# Match three Bragg mirrors to their low index

Three Bragg mirrors each have 26 pairs of layers, every layer a quarter wave thick at 1550 nm. The high index $n_H$ is the same in all three; only the low index $n_L$ differs. The curves come from a layer-by-layer calculation for normal incidence, without loss and with indices that don't vary with wavelength. Assign the three values of $n_L$ to A, B and C, then estimate how deep inside mirror A a perfect mirror would have to sit to imitate its phase near 1550 nm.

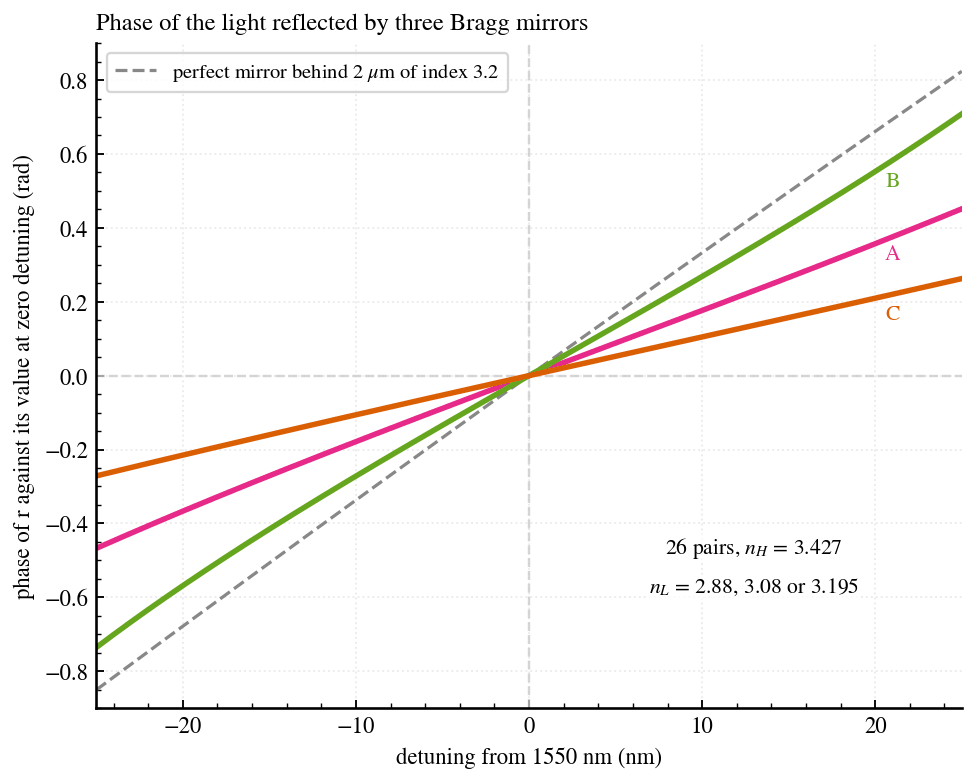

**Line of reasoning**

Start with the slopes at zero detuning. A reflector buried deeper gives a longer round trip, so its phase changes faster with wavelength. In a Bragg mirror, a smaller index step reflects less at each interface, and the light reaches more pairs before it is turned back. The steepest curve therefore has the $n_L$ closest to $n_H$:

- B: 3.195
- A: 3.08
- C: 2.88

The curvature supports this order. Follow B outwards from the centre: it steepens towards both ends, while C stays almost straight. A small index step also makes the stop band narrow. For B the band is about 69 nm wide, so its edges lie only some 35 nm from the centre, and the delay already grows on the way there. For C the band is about 171 nm wide, and the plotted range stays well inside it.

Now use the dashed line as a ruler. Its mirror lies behind 2 µm of material, and near the centre phase is proportional to depth. Read the heights of A and of the dashed line at +10 nm, and call them $\phi_A$ and $\phi_d$. Then

$$L_A \approx 2\ \text{µm}\times\frac{\phi_A}{\phi_d}.$$

The result is slightly more than 1 µm, counted in material of index 3.2. The whole stack is about 6.2 µm thick, so in phase mirror A acts like a perfect mirror only about a sixth of the way in.

Run time: the run behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
